FLUX-LIMITED AND PHOTON-LIMITED CARBON GROWTH ON AN EUV MIRROR

Carbon grows on the model mirror treated here in two steps. A hydrocarbon molecule from the residual gas first settles on the surface, and the light then breaks it before it can leave. The growth rate depends on which step holds up the other. This guide derives that rate from a balance of molecules. At each line marked PREDICT, cover what follows and write down your own answer first.

1. QUANTITIES AND PREMISES

All rates refer to one unit of mirror area. The symbols are:

F = number of hydrocarbon molecules striking unit area per unit time
s = probability that a molecule striking an empty site sticks
N₀ = number of adsorption sites per unit area
N = number of intact adsorbed molecules per unit area
τ = mean residence time of an adsorbed molecule in the dark
σ = dissociation cross-section of an adsorbed molecule
Φ = effective photon flux
R = number of molecules fixed per unit area and unit time

The effective flux Φ is defined by its action: an intact adsorbed molecule is dissociated with probability σΦ per unit time. Φ therefore contains the local field at the surface as well as the dissociation by electrons that the light releases.

The derivation rests on six premises.

(a) Each site holds at most one intact molecule. Molecules strike sites at random, and one that strikes an occupied site returns to the gas.

(b) Each intact adsorbed molecule desorbs with the constant probability 1/τ per unit time, independently of its neighbours.

(c) Each dissociation fixes the carbon of that molecule to the surface permanently. No process removes fixed carbon.

(d) Fixed carbon becomes part of the surface and offers a fresh site in place of the one it used. The surface is carbon from the start, so N₀, s, τ and σ stay constant during growth.

(e) F and Φ are constant in time while the light is on, and the growing film does not change them.

(f) The surface is uniformly lit and uniformly covered, so surface diffusion brings no net gain or loss.

PREDICT: What would happen to the growth rate after a long time if premise (d) failed and each fixed molecule blocked its site for good?

The number of fixed molecules could then never exceed N₀ per unit area. A constant positive rate R would pass that bound after the time N₀/R. No steady growth could exist, so premise (d) is what permits a steady rate.

2. THE BALANCE OF INTACT MOLECULES

PREDICT: Three processes change N. Write the rate of each, with its sign.

Arrival. The fraction of occupied sites is N/N₀, so a random strike finds an empty site with probability 1 − N/N₀. Of the F strikes per unit area and time, the number that adds a molecule is

sF(1 − N/N₀).

Desorption. N molecules, each leaving with probability 1/τ per unit time, give the loss N/τ.

Dissociation. N molecules, each dissociating with probability σΦ per unit time, give the loss σΦN. By premise (c) this loss is also the rate of fixation:

R = σΦN.

Gain minus losses gives the balance

dN/dt = sF(1 − N/N₀) − N/τ − σΦN.   (1)

Multiply out the first term and collect everything proportional to N:

dN/dt = sF − (σΦ + 1/τ + sF/N₀)N.   (2)

The bracket is a sum of three rates. Two of them remain when the light is off, so it pays to name them separately:

D = 1/τ + sF/N₀   (dark rate)
K = σΦ + D        (total rate)

With these names the balance reads dN/dt = sF − KN.

3. THE STEADY STATE

PREDICT: The surface is in a steady state when N no longer changes. Which N does that require?

Set dN/dt = 0 in equation (2). Then KN = sF, and

N = sF/K = sF/(σΦ + 1/τ + sF/N₀).   (3)

Since K is larger than sF/N₀, this N is smaller than N₀, as premise (a) demands.

Insert (3) into R = σΦN:

R = sF · σΦ/(σΦ + 1/τ + sF/N₀).   (4)

This is the steady fixation rate. It is the product of two factors. The first, sF, is the rate at which an empty surface would capture molecules. The second is the fraction

f = σΦ/K,

which lies between 0 and 1. So R = sF·f.

4. A SECOND ROUTE: FOLLOW ONE MOLECULE

Equation (4) can be reached without solving for R through σΦN. Take one molecule that has just been adsorbed and ask how its stay ends.

PREDICT: It can desorb at rate 1/τ or dissociate at rate σΦ. What is the probability that it dissociates?

The probability that it is still intact and adsorbed after a time t is e^(−(σΦ + 1/τ)t), because the two independent rates add. The probability that it dissociates between t and t + dt is this survival probability times σΦ dt. Summing over all times gives

∫₀^∞ σΦ e^(−(σΦ + 1/τ)t) dt = σΦ/(σΦ + 1/τ).

Next comes the number of molecules adsorbed per unit time, sF(1 − N/N₀). From (3),

1 − N/N₀ = 1 − (sF/N₀)/K = (σΦ + 1/τ)/K.

Multiply the adsorption rate by the probability of dissociation:

R = sF · (σΦ + 1/τ)/K · σΦ/(σΦ + 1/τ) = sF · σΦ/K.

The factor σΦ + 1/τ cancels and (4) returns. The route also shows the separate roles of the terms in the denominator. The term 1/τ describes adsorbed molecules that escape, and sF/N₀ describes arriving molecules that find their site taken.

5. THE TWO LIMITS IN PHOTON FLUX

Divide numerator and denominator of (4) by σ, and define the crossover flux

Φc = D/σ = (1/τ + sF/N₀)/σ.

Then

R = sF · Φ/(Φ + Φc).   (5)

PREDICT: What does (5) become when Φ is much smaller than Φc, and when it is much larger?

Low flux. For Φ ≪ Φc the denominator tends to Φc, and

R → sFΦ/Φc = σΦ · sF/D.

The quantity sF/D has a direct meaning. Put Φ = 0 in (3) and you obtain the dark coverage

N_d = sF/D = sF/(1/τ + sF/N₀).

So the low-flux law is R → σΦN_d. The light acts on a population that it barely disturbs, and the rate is proportional to Φ. This is photon-limited growth.

High flux. For Φ ≫ Φc the fraction Φ/(Φ + Φc) tends to 1, and

R → sF.

This is flux-limited growth. More light cannot raise the rate above sF, because the surface captures no more than sF molecules per unit area and time.

PREDICT: In the high-flux limit, does the coverage N rise, fall or stay constant as Φ grows?

By (3) it falls towards zero, since K grows with Φ while sF is fixed. The product σΦN nevertheless approaches the finite value sF. A nearly bare surface can thus be a surface on which carbon grows at its highest rate for the given gas.

The distance from each limit follows from (5) without approximation. Relative to the linear law, the shortfall is

1 − R/(σΦN_d) = 1 − Φc/(Φ + Φc) = Φ/(Φ + Φc).

Relative to the ceiling, it is

1 − R/(sF) = Φc/(Φ + Φc).

The two shortfalls add to 1. At Φ = Φc each equals one half: the actual rate is half the linear prediction and also half the ceiling.

6. THREE BOUNDS ON THE RATE

PREDICT: Take the reciprocal of (4) and split it into separate fractions. How many terms appear?

There are three, one for each term of K:

1/R = 1/(sF) + 1/(sFσΦτ) + 1/(σΦN₀).   (6)

All terms are positive, so 1/R exceeds each of them. Hence R lies below each of three rates:

sF: every molecule that an empty surface would capture is fixed.
sFσΦτ: the surface is sparsely covered, and molecules stay for the dark residence time τ.
σΦN₀: every site is occupied, and the light works on a full layer.

The sum of three terms is at most three times the largest term. R is therefore at least one third of the smallest of the three rates. Comparing these rates thus locates R within a factor of three before any detailed calculation.

The second and third rates are both proportional to Φ, so photon-limited growth has two forms. If sFτ ≪ N₀, the dark coverage is sparse, and the rate is proportional to gas flux as well as to light. If sFτ ≫ N₀, the dark coverage is nearly full, and in the photon-limited regime extra gas no longer helps. The limit F → ∞ of (4) at fixed Φ confirms this: the terms containing F dominate above and below, and R → σΦN₀.

7. WHICH CHANGE ALTERS THE GROWTH?

Suppose Φ or F changes by a small percentage. The local exponent tells you the percentage change of R per percent of change in the input. Take the logarithm of (4):

ln R = ln(sF) + ln(σΦ) − ln K.

PREDICT: Differentiate with respect to ln Φ at fixed F. Which part of K responds?

The term σΦ responds, and dK/d(ln Φ) = σΦ. Therefore

∂ln R/∂ln Φ = 1 − σΦ/K = 1 − f.   (7)

For a change in F at fixed Φ, the responding term is sF/N₀:

∂ln R/∂ln F = 1 − (sF/N₀)/K = 1 − N/N₀.   (8)

The last step uses (3). The sensitivity to light is the fraction of the ceiling that is still unused. The sensitivity to gas is the fraction of sites that are empty. In the high-flux limit f tends to 1 and N tends to 0, so the exponents tend to 0 for light and to 1 for gas. Cleaner gas then lowers the growth in proportion, while a small dimming hardly changes it.

8. HOW THE STEADY RATE IS REACHED

The steady state must be approached from some starting coverage. Let N_s = sF/K be the steady value, and let u = N − N_s be the deviation from it. Since N_s is constant,

du/dt = dN/dt = sF − K(N_s + u) = −Ku.

The solution is u(t) = u(0)e^(−Kt), so

N(t) = N_s + (N(0) − N_s)e^(−Kt).   (9)

Any starting coverage relaxes to N_s with the time constant 1/K.

PREDICT: A mirror has stood in the dark until its coverage settled at N_d. The light is switched on. Is the first fixation rate below, equal to or above the later steady rate?

It is above. At the first instant the coverage is still N_d, and the rate is σΦN_d. This is the linear law at any intensity, because the light has had no time to thin out the layer. The ratio to the steady rate is

σΦN_d/R = N_d/N_s = K/D = 1 + Φ/Φc.

The excess dies away as e^(−Kt). Its total, in molecules per unit area, is

B = ∫₀^∞ σΦ(N_d − N_s)e^(−Kt) dt = σΦ(N_d − N_s)/K.

The difference of the coverages is

N_d − N_s = sF(1/D − 1/K) = sF · σΦ/(DK) = N_d f,

and hence

B = N_d f².

Divide by R = sF·f to express the burst as a time of steady growth:

B/R = N_d f/(sF) = f/D.   (10)

9. FROM MOLECULES TO THICKNESS

Let each fixed molecule leave n carbon atoms in the film, and let the film contain ρ carbon atoms per unit volume. In unit time, nR atoms are added to unit area. They fill a layer of thickness

v = nR/ρ.   (11)

With n and ρ constant, v has the same dependence on Φ and F as R. Both limits carry over: v is proportional to Φ when growth is photon-limited, and tends to nsF/ρ when it is flux-limited.

10. NUMERICAL ILLUSTRATION: AN ILLUMINATOR MIRROR AT HIGH EUV INTENSITY

Consider a model illuminator mirror under steady light of wavelength λ = 13.5 nm. The incident intensity, measured per unit area of the mirror surface, is I = 1 W/cm². The residual gas contains a model hydrocarbon of molecular mass m = 100 amu at a partial pressure p = 10⁻⁸ Pa and a temperature T = 300 K.

The surface parameters are assumed:

sticking probability s = 0.5
site density N₀ = 3 × 10¹⁴ cm⁻²
residence time τ = 10 s
dissociation cross-section σ = 10⁻¹⁷ cm²
ratio of effective to incident photon flux g = 2
carbon atoms left per fixed molecule n = 7
carbon atoms per film volume ρ = 10²³ cm⁻³

The results below therefore belong to this model mirror.

Step 1: gas flux. For an ideal gas in thermal equilibrium, the velocity component w towards the surface has a Maxwell distribution. With gas density p/(k_B T), the flux is

F = (p/(k_B T)) ∫₀^∞ w √(m/(2πk_B T)) e^(−mw²/(2k_B T)) dw
  = (p/(k_B T)) √(k_B T/(2πm))
  = p/√(2πmk_B T).

This gives F = 1.52 × 10¹⁰ cm⁻² s⁻¹. The ceiling on the fixation rate is sF = 7.61 × 10⁹ cm⁻² s⁻¹.

Step 2: photon flux. Each photon carries the energy hc/λ, so the incident flux is Iλ/(hc) = 6.80 × 10¹⁶ cm⁻² s⁻¹. The effective flux is g times this value: Φ = 1.36 × 10¹⁷ cm⁻² s⁻¹.

Step 3: compare the three rates in K.

dissociation: σΦ = 1.36 s⁻¹
desorption: 1/τ = 0.100 s⁻¹
site blocking: sF/N₀ = 2.54 × 10⁻⁵ s⁻¹

PREDICT: Is this mirror flux-limited or photon-limited?

Dissociation is more than ten times as fast as the other two together, so growth is close to the flux limit. The fraction of the ceiling reached is f = 0.931, and

R = sF·f = 7.08 × 10⁹ cm⁻² s⁻¹.

Step 4: thickness. Equation (11), applied over one day of 86400 s, gives a carbon layer of 0.428 nm.

Step 5: change the light. The crossover Φ = Φc corresponds to an intensity of 0.0736 W/cm². With the same gas and surface, equation (4) gives:

at 0.01 W/cm²: f = 0.120, growth 0.0550 nm per day
at 1 W/cm²: f = 0.931, growth 0.428 nm per day
at 10 W/cm²: f = 0.993, growth 0.457 nm per day

PREDICT: Starting from 1 W/cm², which raises the growth more: ten times the light or twice the gas pressure?

Ten times the light multiplies the rate by 1.07. Twice the pressure multiplies it by 2.00. The local exponents (7) and (8) point the same way: 0.0685 for light and 1.000 for gas.

The plot below shows the steady daily growth against the incident intensity, with the gas held at 10⁻⁸ Pa and 300 K and the surface parameters unchanged. The growth follows the photon-limited law at low intensity and levels off at the flux limit at high intensity. The two limiting lines cross at 0.0736 W/cm², where the actual growth is half of what either predicts.

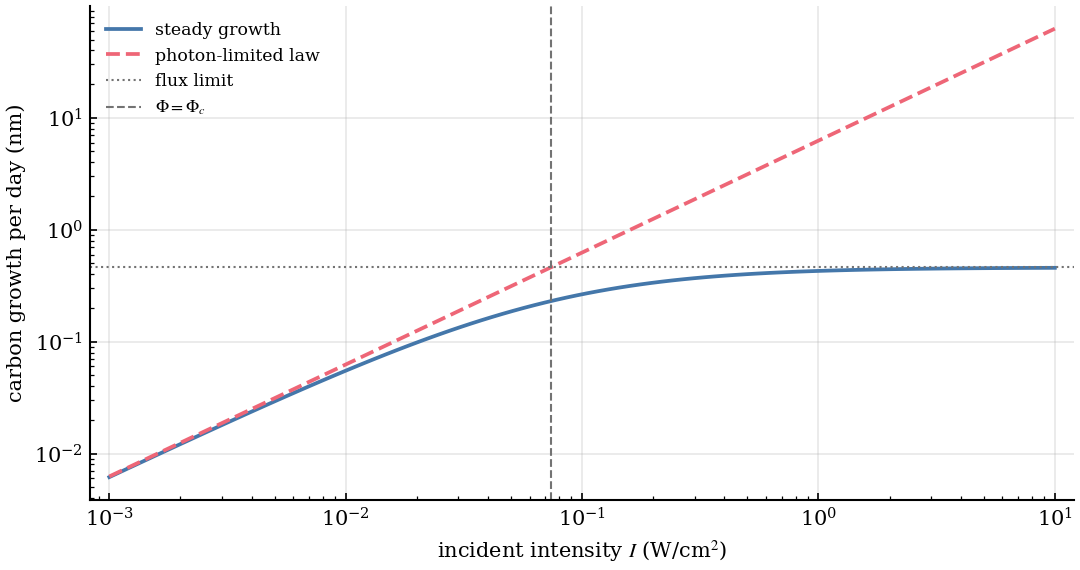

Step 6: check that the steady rate applies. The relaxation time is 1/K = 0.685 s. If the light is switched on after a long dark period, the first rate is 14.6 times the steady one. By equation (10), the whole burst adds as much carbon as 9.31 s of steady growth, which is less than a thousandth of the day's deposit. The daily thickness on this model mirror is therefore set by the steady rate, and at 1 W/cm² that rate is set mainly by the arrival of hydrocarbon.